Dear colleague,

The energy that a four-component complete-active-space self-consistent-field (CASSCF) calculation gives you for a breaking bond is a saddle point. Under the premises below it is a minimum in the electronic variables and a maximum in the electron–positron (e–p) rotations, which mix occupied spinors with negative-energy ones. Unless the e–p gradient vanishes, releasing these rotations raises it by an amount of the order of the squared gradient divided by c². I derive this twice, by a commutator expansion and by inequalities for finite displacements.

Conventions

I use atomic units, clamped nuclei, no magnetic field and a finite orthonormal basis of four-component spinors φ_p. A star means complex conjugation, a dagger the adjoint, and Σ runs over all indices that are not free. The Dirac–Coulomb Hamiltonian, without nuclear repulsion, is

H = Σ h_pq a†_p a_q + ½ Σ (pq|rs) a†_p a†_r a_s a_q.

Here h = cα·p + (β − 1)c² + V, with V the nuclear attraction, and (pq|rs) is the Coulomb integral between the densities φ_p†φ_q and φ_r†φ_s. A reference one-electron Dirac operator divides the basis into electronic and negative-energy spinors. With Q the projector on the latter, I write

h = −2c²Q + w.   (1)

My premise is that w and the Coulomb integrals tend to finite limits, which may be zero, as c → ∞ at fixed basis size. All orders in c refer to this limit.

The state Ψ is a normalised combination, with coefficients C, of the determinants in which the inactive spinors are filled and the remaining electrons are distributed over the active spinors. All other spinors are empty. The indices i, j, k, l label occupied (inactive or active) spinors, ν labels negative-energy spinors, and p, q, r, s, u label any. The density matrices are D_pq = ⟨a†_p a_q⟩ and d_pqrs = ⟨a†_p a†_r a_s a_q⟩. I choose natural spinors, so that D_ij = n_i δ_ij, and require n_min ≤ n_i ≤ 1 with a positive n_min independent of c. The generalised Fock matrix is

F_pq = Σ D_pj h_qj + Σ d_pjkl (qj|kl),   (2)

and it vanishes when p is empty. The no-pair energy E₀ is the minimum over C and over rotations among the electronic spinors. The energy at the saddle point is E_s.

Time reversal K is antilinear and commutes with h and Q. It arranges the basis in Kramers pairs, with φ_p′ = Kφ_p and Kφ_p′ = −φ_p. Applying KT = TK to φ_q shows that a linear map T commutes with K when, and just when, T_p′q′ = T_pq* and T_p′q = −T_pq′*. Each 2 × 2 block of T then has the rows (ξ, ζ) and (−ζ*, ξ*), and equals

Re ξ + (Im ξ) iσ_z + (Re ζ) iσ_y + (Im ζ) iσ_x,

with the Pauli matrices σ. The matrices iσ_z, iσ_y, iσ_x multiply as the quaternion units. The block is therefore a quaternion, and its adjoint is the quaternion conjugate.

First route: commutator expansion

Write the varied state as exp(−κ̂)Ψ, where κ̂ = Σ κ_pq a†_p a_q and κ† = −κ. The spinor φ_q then becomes Σ φ_p [exp(−κ)]_pq. The Baker–Campbell–Hausdorff expansion gives

E = ⟨H⟩ + ⟨[κ̂, H]⟩ + ½⟨[κ̂, [κ̂, H]]⟩ + …   (3)

The anticommutation rules give

[a_q, H] = Σ h_qr a_r + Σ (qr|su) a†_s a_u a_r,

so that ⟨a†_p [a_q, H]⟩ = F_pq. Since [a†_p, H] = −[a_p, H]†, we also have ⟨[a†_p, H] a_q⟩ = −F_qp*. The sum of the two is ⟨[a†_p a_q, H]⟩, and the first-order change is

δE = Σ κ_pq g_pq,   g_pq = F_pq − F_qp*.   (4)

Both κ and g are anti-Hermitian, so the e–p part of (4) is 2 Re Σ κ_νi g_νi, with g_νi = −F_iν*. The term −2c²Q does not enter F_iν, because Q annihilates the occupied spinors. Hence the norm ‖g‖ of the e–p gradient, defined by ‖g‖² = Σ |g_νi|², stays bounded as c → ∞.

Kramers restriction demands that κ commute with K, so that exp(−κ) carries pairs into pairs. The blocks of κ are then quaternions, and κ† = −κ says that block (q, p) is minus the quaternion conjugate of block (p, q). Thus κ is quaternion anti-Hermitian: its real part is antisymmetric and its three imaginary parts are symmetric. Four real parameters connect two different Kramers pairs.

For the second order, use (1) to write H = −2c²N̂ + Ŵ, where N̂ = Σ a†_ν a_ν counts electrons in negative-energy spinors and Ŵ = O(1). Because N̂Ψ = 0, two of the three terms of the double commutator vanish, and

½⟨[κ̂, [κ̂, N̂]]⟩ = −⟨κ̂N̂κ̂⟩ = Σ κ_νi* κ_νj D_ij = Σ n_i |κ_νi|².   (5)

This is the whole coefficient of −2c² at second order. The e–p curvatures are therefore

∂²E/∂(Re κ_νi)² = ∂²E/∂(Im κ_νi)² = −4n_i c² + O(1),   (6)

and every other element of the Hessian is O(1). In a state invariant under time reversal, Kramers partners share one occupation. A real quaternion component appears in two elements of its block, so its curvature is −8n_i c² + O(1), or −4c² times the occupation of the pair at leading order.

Now expand about the no-pair minimum. Rotations within the inactive set, within the active set and among the empty spinors are redundant, and I drop them. Collect the remaining electronic rotations and the independent changes of C in a real vector x, and the real and imaginary parts of the κ_νi in a real vector y. Then

E = E₀ + bᵀy + ½xᵀAx + xᵀBy − ½yᵀMy + …   (7)

By (4), b has the entries 2 Re g_νi and −2 Im g_νi. By (6), M = 4c²n + O(1), where the diagonal matrix n holds the occupation belonging to each entry of y. For large c, M is positive definite. I take A to be positive definite, also in the limit c → ∞.

At fixed x the quadratic form (7) has its maximum at y = M⁻¹(b + Bᵀx), with the value

E₀ + ½xᵀAx + ½(b + Bᵀx)ᵀM⁻¹(b + Bᵀx).

The Hessian of this function of x is A + BM⁻¹Bᵀ, which is positive definite. The stationary point is thus a minimum over x of a maximum over y. Solving both stationarity conditions gives x = −A⁻¹By and y = (M + BᵀA⁻¹B)⁻¹b. The energy there exceeds E₀ by ½bᵀ(M + BᵀA⁻¹B)⁻¹b, which is positive unless b = 0.

To pass to the full energy, note that ⟨N̂⟩ and its y-gradient vanish at y = 0 for every x. Each term that carries c² therefore carries at least two factors of y. Put y = η/c². As c → ∞, the stationarity conditions become the no-pair condition on x and a linear equation for η. Their Jacobian is block triangular, with the regular diagonal blocks A and −4n. The implicit function theorem then gives a solution in which η is O(‖g‖), so that x and y are O(‖g‖/c²).

At that solution the terms omitted from (7), of which the leading one has the form c²xy², are O(‖g‖³/c⁴). They change A by O(c⁻²), and B and M by O(1), so the signs found above persist. Inserting b and the leading part of M gives

E_s − E₀ = Σ |g_νi|²/(2n_i c²) + O(‖g‖²/c⁴).   (8)

The order of the rise thus depends on that of g. Let the reference operator differ from h by a potential, so that h_νj is a matrix element of this potential. By (2), g_νi then consists of integrals over the densities φ_ν†φ_j. With the small components of the electronic spinors and the large components of the negative-energy spinors both O(1/c), these integrals are O(1/c). The Dirac–Coulomb rise is then O(c⁻⁴), and the remainder in (8) is O(c⁻⁶).

Second route: finite displacements and inequalities

Here I treat the energy as a function of the occupied spinors themselves:

E = Σ D_ij ⟨φ_i|h|φ_j⟩ + ½ Σ d_ijkl (ij|kl).   (9)

At fixed C the density matrices are constants. Varying the spinors and using d_ijkl = d_klij gives

δE = 2 Re Σ ⟨δφ_i|f_i⟩,   f_i = Σ D_ij hφ_j + Σ d_ijkl J_kl φ_j,

where J_kl is the Coulomb potential of φ_k†φ_l. Comparison with (2) shows that ⟨φ_q|f_i⟩ = F_iq. A variation that preserves orthonormality has the form δφ_i = −Σ φ_q κ_qi with κ anti-Hermitian. Hence δE = 2 Re Σ κ_pq F_pq. Writing out the complex conjugate and exchanging its indices turns this into Σ κ_pq (F_pq − F_qp*), which is the gradient (4).

Next collect the occupied spinors as the columns of a matrix Φ, with Φ†Φ = 1, and call its negative-energy part X = QΦ. The polar decomposition of the remaining part gives

Φ = Y(1 − X†X)^(1/2) + X,

where Y has orthonormal, purely electronic columns. Conversely, any such Y and any X with X†X ≤ 1 give an orthonormal Φ. To first order X_νi = −κ_νi. Let z stand for the electronic variables Y and C, with points that give the same state identified. Inserting (1) into (9) gives, for displacements of any size,

E(z, X) = −2c² Σ n_i |X_νi|² + W(z, X),   (10)

where W contains w and the Coulomb terms. The square root has no term linear in X, so the linear term of W is 2 Re Σ X_νi* F_iν, with F evaluated at (z, 0). There |F_iν| = |g_νi|.

Let Z be a compact neighbourhood of the no-pair minimiser z₀ on which every occupation is at least n_min. Write ‖X‖² = Σ |X_νi|². Since W is continuous on a compact set, its values differ by at most some constant S. On the ball ‖X‖ ≤ ½ the square root is smooth, so the second derivative of W along any unit direction in X is bounded in magnitude by a constant L. By the premise on (1), S and L can be chosen independent of z and c. I enlarge L, if necessary, until L ≥ 8S and L ≥ 4‖g‖ throughout Z, and I require

4c²n_min > L.   (11)

For ‖X‖ ≥ ½ the first term of (10) is at most −c²n_min/2, which lies below −S. Every such point has a lower energy than X = 0, so the maximum over X lies inside the ball.

Inside the ball, the curvature along Re X_νi or Im X_νi differs from −4n_i c² by at most L, which reproduces (6). Along any unit direction it is at most −4c²n_min + L, which is negative by (11). The energy is therefore strictly concave there, and for each z it has a unique global maximum over X.

Call the height of this maximum above E(z, 0) the rise Δ(z). By Taylor's theorem with remainder, E(z, X) − E(z, 0) lies, within the ball, between the two expressions

Σ [2 Re(X_νi* F_iν) − (2c²n_i ± L/2)|X_νi|²].

Completing the square shows that each has its maximum at X_νi = F_iν/(2c²n_i ± L/2). For the plus sign this point has a norm of at most ‖g‖/(2c²n_min), which is below ½, so it is an admissible trial point. It follows that

Σ |g_νi|²/(2c²n_i + L/2) ≤ Δ(z) ≤ Σ |g_νi|²/(2c²n_i − L/2).   (12)

The function E(z, 0) + Δ(z) is continuous, so it attains a minimum on Z at some point z_s. This defines

E_s = min over z of [max over X of E(z, X)].

Using z₀ as a trial point bounds E_s from above, and E(z_s, 0) ≥ E₀ bounds it from below:

Δ(z_s) ≤ E_s − E₀ ≤ Δ(z₀).   (13)

I take z₀ to be the sole minimiser of E(z, 0) in Z, also in the limit c → ∞. Since E(z_s, 0) − E₀ ≤ Δ(z₀), and Δ(z₀) tends to zero, z_s approaches z₀ and lies inside Z for large c. The derivative of the maximised energy with respect to z equals ∂E/∂z, because ∂E/∂X = 0 at the maximum. The minimax point is therefore a stationary point of E. Suppose that g, multiplied by a suitable power of c, tends uniformly on Z to a limit that is nonzero at z₀. Then, by (12), the ratio of either end of (13) to Σ |g_νi|²/(2n_i c²) at z₀ tends to one. This reproduces the leading term of (8).

Finally, let Y consist of Kramers pairs and let the state at X = 0 be invariant under time reversal. Time reversal then carries any X into a displacement of equal energy. The maximum is unique, so it is carried into itself. Hence the maximising X has quaternion blocks, and so has Φ. Such paired spinors are reached by unitary matrices T with quaternion blocks. Inserting T = 1 − κ + … into T†T = 1 shows that their generators are quaternion anti-Hermitian. Each real quaternion component of X occurs twice in the sum in (10), which doubles its curvature to −8n_i c² at leading order.

What each route assumes

Both routes use the Dirac–Coulomb Hamiltonian in a finite basis, empty negative-energy spinors, the splitting (1) with finite limits, and occupations bounded away from zero. Both take the existence of the no-pair minimum as a premise and prove that an electronic minimum survives the maximisation. The statements on Kramers-paired occupations need a state invariant under time reversal. This requires an even number of electrons, since K² = −1 for an odd number.

The first route is local. It needs a positive definite electronic Hessian A, and c large enough for the implicit function theorem to apply. In return it shows that the relaxed Hessian is positive definite, and it gives the order of the remainder in (8).

The second route makes no assumption about A. It needs the constants S and L and the inequality (11). In return it shows that the maximum is global in X, and it gives the bounds (12) and (13) at finite c. To show that the minimax point is stationary, it further needs a sole no-pair minimiser in Z, also in the limit c → ∞, and c large enough for z_s to lie inside Z. To reproduce the leading term of (8), it needs in addition that g, multiplied by a suitable power of c, tend uniformly on Z to a limit that is nonzero at z₀.

A model bond

As a model for a bond between two like atoms of a heavy contact metal, take two electrons on sites 1 and 2. Each site has an electronic Kramers pair e at energy 0 and a negative-energy pair v at −2c². All matrix elements are real, diagonal in the Kramers label and equal for both partners. The hopping between e₁ and e₂ is −t. The coupling between e and v is λ on the same site and μ between sites. Two electrons on one site repel with the energy U.

I assume U = 0.4 and λ = 0.5 hartree throughout, t = 0.1 and μ = 0.05 hartree at the bound geometry, and t = μ = 0 after dissociation. I hold these parameters independent of c, so that here g has a nonzero limit and the rise is of order 1/c². This order and the numbers that follow, for c = 137.036, belong to this model.

Put e± = (e₁ ± e₂)/√2, define v± likewise, and let φ± = cos θ± e± + sin θ± v±. The state is cos χ times the determinant of the pair φ₊, minus sin χ times that of the pair φ₋, with 0 ≤ χ ≤ π/2. Then n₊ = cos²χ and n₋ = sin²χ. The repulsion is U/2 within each determinant and (U/2)cos²(θ₊ − θ₋) between them, so

E = 2n₊h₊ + 2n₋h₋ + (U/2)[1 − sin 2χ cos²(θ₊ − θ₋)],   (14)

h± = ∓t cos²θ± − 2c² sin²θ± + (λ ± μ) sin 2θ±.

At θ± = 0 the minimum lies at tan 2χ = U/(4t). Its energy is E₀ = U/2 − G, with G = √(4t² + U²/4), and its curvature in χ is 4G. The e–p curvatures at θ± = 0 are

∂²E/∂θ±² = −8n±c² ± 4n±t + 2U√(n₊n₋).   (15)

At the bound geometry n₋ = 0.146. The curvatures in χ, θ₊ and θ₋ are 1.13, −1.28 × 10⁵ and −2.20 × 10⁴ hartree. If you instead fix χ so that n₋/n₊ is positive but below [U/(4c² + 2t)]² = 2.8 × 10⁻¹¹, the curvature (15) in θ₋ is positive. Without a lower bound on the occupations, the energy at arbitrary fixed C need not be concave in the e–p rotations.

Each of the four occupied spinors has |g| = n±|λ ± μ|, so the leading term of (8) is

E_s − E₀ = [n₊(λ + μ)² + n₋(λ − μ)²]/c² = (λ² + μ² + 2λμ cos 2χ)/c².

This is 0.417 meV at the bound geometry. Solving the three stationarity equations of (14) numerically gives a rise that differs from it by a fraction of 1.8 × 10⁻⁶. After dissociation the rise is λ²/c² = 0.362 meV.

The model's no-pair dissociation energy, G − U/2 = 2.25 eV, thus changes by −(μ² + 2λμ cos 2χ)/c² = −0.0549 meV. With the sign of μ reversed, the change is +0.0476 meV. The e–p relaxation raises the energy at both ends of the curve, but the calculated dissociation energy is a difference of two such energies, and its shift can have either sign.

The plot below follows the leading term of the rise from dissociation, at t = 0, through the bound geometry, along a path on which I take μ = ±0.5 t and keep U = 0.4 and λ = 0.5 hartree. Both curves start at 0.362 meV and stay positive. For positive μ the rise grows as the bond forms, which weakens the bond, and for negative μ it falls, which strengthens it.

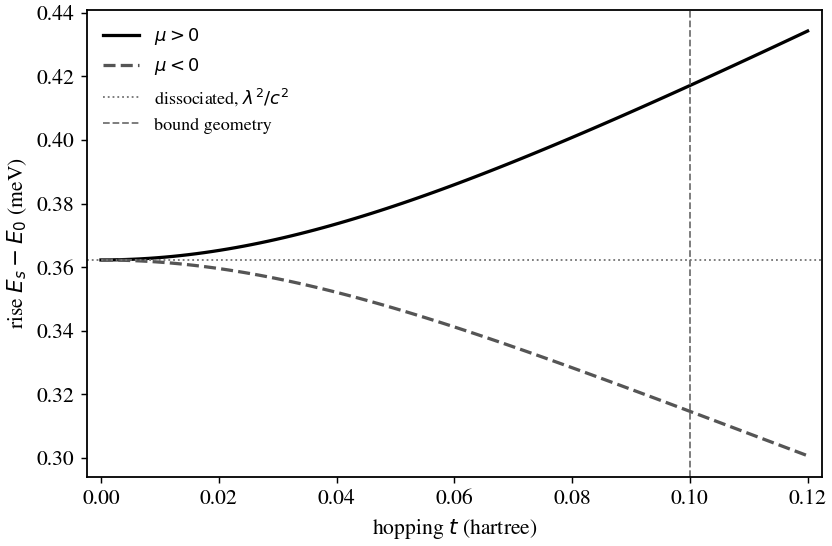

